# Synthetic thickness period from two wavelengths or angles

## Statement

A homogeneous, isotropic, transparent film of thickness $d$ with plane parallel faces lies on an isotropic half-space. It is probed from vacuum by monochromatic plane waves in two measurements, $j=1,2$. Measurement $j$ uses the vacuum wavelength $\lambda_j$ and the angle of incidence $\theta_j$, and the film has the real index $n_j>1$ at that wavelength. The round-trip phase $\varphi_j$ and the thickness period $D_j$ are

$$\varphi_j=\frac{2\pi d}{D_j},\qquad D_j=\frac{\lambda_j}{2q_j},\qquad q_j=\sqrt{n_j^2-\sin^2\theta_j}. \tag{1}$$

The periods are taken as known and unequal, and are labelled so that $D_1<D_2$. Each measurement is taken to return its phase modulo $2\pi$, with an error $2\pi\varepsilon_j$. The reading is a fringe fraction $0\le f_j<1$, and the unknown fringe order $m_j$ is the integer defined by

$$m_j+f_j=\frac{d}{D_j}+\varepsilon_j. \tag{2}$$

With the right order, measurement $j$ gives the thickness with the error $e_j=D_j\varepsilon_j$. Below, $\operatorname{frac}x=x-\lfloor x\rfloor$, and $\operatorname{round}x$ is the integer nearest to $x$.

**1. Synthetic period.** The phase difference $\varphi_1-\varphi_2$, taken modulo $2\pi$, is periodic in $d$ with the period

$$D_{12}=\frac{D_1D_2}{D_2-D_1}. \tag{3}$$

This exceeds $D_1$, and it exceeds $D_2$ as well if $D_2<2D_1$. The coarse thickness

$$d_c=D_{12}\operatorname{frac}(f_1-f_2) \tag{4}$$

equals $d+e_{12}$ with $e_{12}=D_{12}(\varepsilon_1-\varepsilon_2)$, provided that $0\le d+e_{12}<D_{12}$. This window condition is a premise of statements 2 and 3.

**2. Order condition.** Let the orders and the refined thicknesses be estimated as

$$\hat m_j=\operatorname{round}\left(\frac{d_c}{D_j}-f_j\right),\qquad \hat d_j=D_j(\hat m_j+f_j). \tag{5}$$

Both orders are right if $|u|<1/2$, and both are wrong if $|u|>1/2$, where

$$u=\frac{e_{12}-e_1}{D_1}=\frac{e_{12}-e_2}{D_2}=\frac{e_1-e_2}{D_2-D_1}. \tag{6}$$

**3. Tolerance.** Let each error take any value with $|\varepsilon_j|\le\eta$, so that the largest error of the coarse thickness is $E=2\eta D_{12}$. The orders are right for all such errors if

$$\eta<\eta_{\max}=\frac{D_2-D_1}{2(D_1+D_2)},\qquad\text{equivalently}\qquad E<\frac{D_1D_2}{D_1+D_2}, \tag{7}$$

and they are wrong for some such errors if $\eta>\eta_{\max}$. In particular, the half-period rule

$$E<\tfrac12\min(D_1,D_2) \tag{8}$$

is sufficient for safe identification of the orders.

## Proof

**Periodicity of one measurement.** The time dependence is $e^{i\omega t}$, and the index $j$ is dropped for the moment. The normal component of the wave vector in the film is $2\pi q/\lambda$. One round trip therefore multiplies the amplitude by $X=e^{-i\varphi}$ with $\varphi=4\pi qd/\lambda$, which is Eq. (1).

For either polarization, let $a$ be the Fresnel reflection coefficient of the upper face seen from vacuum, and $b$ that of the lower face seen from the film. Seen from inside, the upper face has the coefficient $-a$, and the product of its two transmission coefficients is $1-a^2$. For $|ab|<1$ the coherent sum of all reflections is

$$r=a+(1-a^2)\,bX\sum_{k=0}^{\infty}(-abX)^k=\frac{a+bX}{1+abX}. \tag{9}$$

The thickness enters through $X$ alone. The ellipsometric ratio $\rho=r_p/r_s=\tan\Psi\,e^{i\Delta}$ thus repeats when $d$ grows by $D$.

**Statement 1.** By Eq. (1),

$$\varphi_1-\varphi_2=2\pi d\left(\frac1{D_1}-\frac1{D_2}\right)=\frac{2\pi d}{D_{12}},$$

which gives Eq. (3). The ratio $D_{12}/D_1=D_2/(D_2-D_1)$ exceeds 1, and $D_{12}/D_2=D_1/(D_2-D_1)$ exceeds 1 if $D_2<2D_1$. Subtracting the two equations (2) gives

$$f_1-f_2=\frac{d+e_{12}}{D_{12}}-(m_1-m_2).$$

The last term is an integer, and by the window condition the first term lies in $[0,1)$. The fractional part is therefore the first term, and $d_c=d+e_{12}$.

**Statement 2.** Inserting $d_c=d+e_{12}$ and Eq. (2) into the argument of Eq. (5) gives

$$\frac{d_c}{D_j}-f_j=m_j+\frac{e_{12}-e_j}{D_j}.$$

In terms of the single thickness errors, $e_{12}=(D_2e_1-D_1e_2)/(D_2-D_1)$. Hence

$$e_{12}-e_1=D_1\frac{e_1-e_2}{D_2-D_1},\qquad e_{12}-e_2=D_2\frac{e_1-e_2}{D_2-D_1}.$$

The quantity to be rounded is thus $m_j+u$, with the same $u$ for both measurements. With $k=\operatorname{round}u$,

$$\hat m_j=m_j+k,\qquad \hat d_j=d+e_j+kD_j. \tag{10}$$

The integer $k$ is zero for $|u|<1/2$ and nonzero for $|u|>1/2$, which proves the statement.

**Statement 3.** The quantity $u=(D_1\varepsilon_1-D_2\varepsilon_2)/(D_2-D_1)$ is linear in the two errors. Its largest magnitude is reached at $\varepsilon_1=-\varepsilon_2=\pm\eta$ and equals $\eta(D_1+D_2)/(D_2-D_1)$. Requiring this to be below $1/2$ gives the first form of Eq. (7), and multiplication by $2D_{12}$ gives the second. Since $D_2/(D_1+D_2)>1/2$, the limit on $E$ in Eq. (7) is larger than $D_1/2$. Equation (8) therefore implies Eq. (7).

## Smallest model: a free-standing film

The general statement takes as a premise that a measurement returns its phase. For a film on a substrate, Eq. (9) makes $\rho$ a ratio of two quadratics in $X$. With vacuum on both sides the relation reduces to a ratio of linear functions, and the premise can be proved in closed form. This model has one layer, two faces and one material constant $n$.

The Fresnel coefficients, signed so that $a_p=-a_s$ at normal incidence, are

$$a_s=\frac{\cos\theta-q}{\cos\theta+q},\qquad a_p=\frac{n^2\cos\theta-q}{n^2\cos\theta+q}.$$

The lower face has $b=-a$, so Eq. (9) becomes $r=a(1-X)/(1-a^2X)$. At $X=1$ the film reflects nothing, and these thicknesses are excluded. Elsewhere the factor $1-X$ cancels from the ratio:

$$\rho=\rho_0\,\frac{1-a_s^2X}{1-a_p^2X},\qquad \rho_0=\frac{a_p}{a_s}=\frac{\sin^2\theta-q\cos\theta}{\sin^2\theta+q\cos\theta}. \tag{11}$$

For $0<\theta<\pi/2$ the last form shows that $|\rho_0|<1$, so that $a_p^2<a_s^2$. The factor $\rho_0$ vanishes at the Brewster angle, $\tan\theta=n$, which is excluded too. Equation (11) is then a one-to-one map of $X$, with the inverse

$$X=\frac{\rho-\rho_0}{a_p^2\rho-a_s^2\rho_0},\qquad f=\operatorname{frac}\left(-\frac{\arg X}{2\pi}\right). \tag{12}$$

One pair $(\Psi,\Delta)$ thus determines the fringe fraction and carries no information on the order.

Now take one wavelength and two angles $\theta_1<\theta_2$, so that $q_1>q_2$ and $D_1<D_2$. The two values of $X$ recovered from error-free readings combine to

$$X_1X_2^{*}=\exp\left[-\frac{4\pi i\,(q_1-q_2)\,d}{\lambda}\right].$$

With $q_1^2-q_2^2=\sin^2\theta_2-\sin^2\theta_1$, the period of this product and the tolerance of Eq. (7) are

$$D_{12}=\frac{\lambda}{2(q_1-q_2)}=\frac{\lambda\,(q_1+q_2)}{2(\sin^2\theta_2-\sin^2\theta_1)},\qquad \eta_{\max}=\frac{q_1-q_2}{2(q_1+q_2)}. \tag{13}$$

The first expression agrees with Eq. (3). The product $D_{12}\,\eta_{\max}=\lambda/[4(q_1+q_2)]$ contains no difference of the $q_j$. Bringing the angles together at fixed $q_1+q_2$ therefore lengthens the window and tightens the phase tolerance by the same factor.

## Numbers for a model nitride membrane

A thick Si₃N₄ membrane is represented by a free-standing film with an assumed real index $n$ = 2.0. All values below belong to this model. The wavelength is 633 nm, the thickness is 2400 nm, and the angles are 60° and 70°. Equations (1), (11) and (12) give the following values, with $\Delta$ taken in $(-\pi,\pi]$ and quoted in degrees.

| Quantity | $\theta_1$ = 60° | $\theta_2$ = 70° |
|---|---|---|
| $q_j$ | 1.80278 | 1.76550 |
| $a_s$ | -0.5657 | -0.6754 |
| $a_p$ | 0.0519 | -0.1268 |
| $D_j$ (nm) | 175.56 | 179.27 |
| $\Psi$ (degrees) | 6.204 | 14.351 |
| $\Delta$ (degrees) | 166.455 | 11.799 |
| $f_j$ from Eq. (12) | 0.67034 | 0.38765 |

The periods differ by 3.71 nm. The synthetic period is 8490 nm, which is 48.36 times $D_1$. The fractions differ by 0.28269, so Eq. (4) returns a coarse thickness of 2400.0 nm. Equation (5) then gives the orders $m_1$ = 13 and $m_2$ = 13.

The tolerance on each phase, $2\pi\eta_{\max}$, is 1.881°. It corresponds to a limit on $E$ of 88.7 nm. The half-period rule (8) sets the lower limit of 87.8 nm, or 1.861° on each phase.

### Readings with errors

In the next table, four made-up pairs of phase errors are added to the recovered phases, and Eqs. (4) and (5) are applied to the result.

| Case | $2\pi\varepsilon_1$ (degrees) | $2\pi\varepsilon_2$ (degrees) | $e_{12}$ (nm) | $u$ | $\hat m_1$ | $\hat m_2$ | $\hat d_1$ (nm) |
|---|---|---|---|---|---|---|---|
| A | 1.0 | −1.0 | 47.2 | 0.266 | 13 | 13 | 2400.5 |
| B | 2.0 | −2.0 | 94.3 | 0.532 | 14 | 14 | 2576.5 |
| C | 10.0 | 6.2 | 89.6 | 0.483 | 13 | 13 | 2404.9 |
| D | −6.3 | −10.0 | 87.3 | 0.515 | 14 | 14 | 2572.5 |

Case A lies within the tolerance. The coarse thickness is off by 47.2 nm, but it selects the right orders, and the refined thickness is off by 0.49 nm. Case B lies outside the tolerance, and both orders come out too high by one.

How large may the phase errors grow before the refined thickness jumps by a fringe? The plot shows the errors of $d_c$ and $\hat d_1$ for the least favourable combination, $\varepsilon_1=-\varepsilon_2$, in the 2400 nm membrane probed at 633 nm and at the angles 60° and 70°. The coarse error grows linearly, whereas the refined error stays below 0.9 nm in size at half the tolerance or less and barely grows up to ±1.881°, where it jumps by a whole period $D_1$ = 175.56 nm.

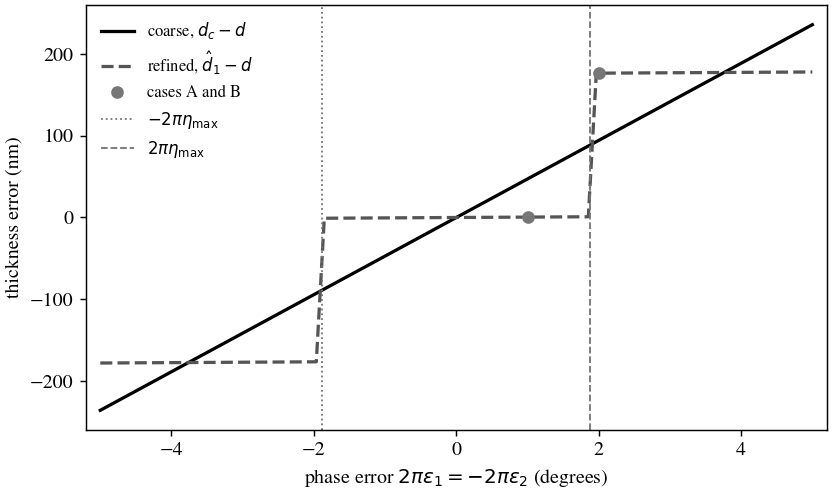

### Tolerance on the measured angle $\Delta$

Differentiating Eq. (11) gives

$$\frac{d\ln X}{d\ln\rho}=-\frac{X^{-1}-(a_s^2+a_p^2)+a_s^2a_p^2X}{a_s^2-a_p^2}.$$

An error $\delta\Delta$ at fixed $\Psi$ changes $\ln\rho$ by $i\,\delta\Delta$, and the recovered phase is $-\operatorname{Im}\ln X$. To first order in $\delta\Delta$, therefore,

$$2\pi\varepsilon=K\,\delta\Delta,\qquad K=\frac{(1+a_s^2a_p^2)\cos\varphi-a_s^2-a_p^2}{a_s^2-a_p^2}.$$

For errors of either sign with $|\delta\Delta|\le\delta$ at both angles, the condition $|u|<1/2$ becomes, to the same order,

$$\delta<\frac{\pi\,(D_2-D_1)}{|K_1|D_1+|K_2|D_2}. \tag{14}$$

The model has $K_1$ = −2.53 and $K_2$ = −2.81, and the bound is 0.70°. Adding this amount to $\Delta$ at the first angle, subtracting it at the second and using the full inversion (12) gives $u$ = -0.510, against the first-order value $-1/2$.

## Comparison with the general statement

**The synthetic period belongs to the phase difference.** Increasing $d$ by $D_{12}$ adds $D_{12}/D_1$ fringes to the first measurement and $D_{12}/D_2=D_{12}/D_1-1$ fringes to the second. Both fractions shift, modulo 1, by $\operatorname{frac}(D_{12}/D_1)$, which is 0.359 in the model. The product $X_1X_2^{*}$ and the coarse thickness repeat. The separate readings repeat if and only if $D_{12}/D_1$ is an integer, and in the model they do not.

**The half-period rule applies to the error bound.** If $\varepsilon_1=0$, Eq. (6) reduces the order condition to $|e_{12}|<D_1/2$. For a general pair of errors, $u=e_{12}/D_1-\varepsilon_1$, so the error of the single phase enters as well. In case C the coarse error exceeds $D_1/2$, yet the orders are right. In case D it is below $D_1/2$, yet they are wrong. Applied to the actual error $e_{12}$ of one pair of readings, the rule is thus neither necessary nor sufficient. Applied to the bound $E$, as in Eq. (8), it is sufficient.

**Agreement of the refined thicknesses does not confirm the order.** Equations (6) and (10) give

$$\hat d_1-\hat d_2=(u-k)(D_2-D_1),$$

whose magnitude is at most $(D_2-D_1)/2$ for every $k$. In case B the two refined thicknesses agree within 1.74 nm, while $\hat d_1$ is wrong by 176.5 nm. The guarantee of the right order comes from a bound on the phase errors that satisfies Eq. (7), together with the window condition.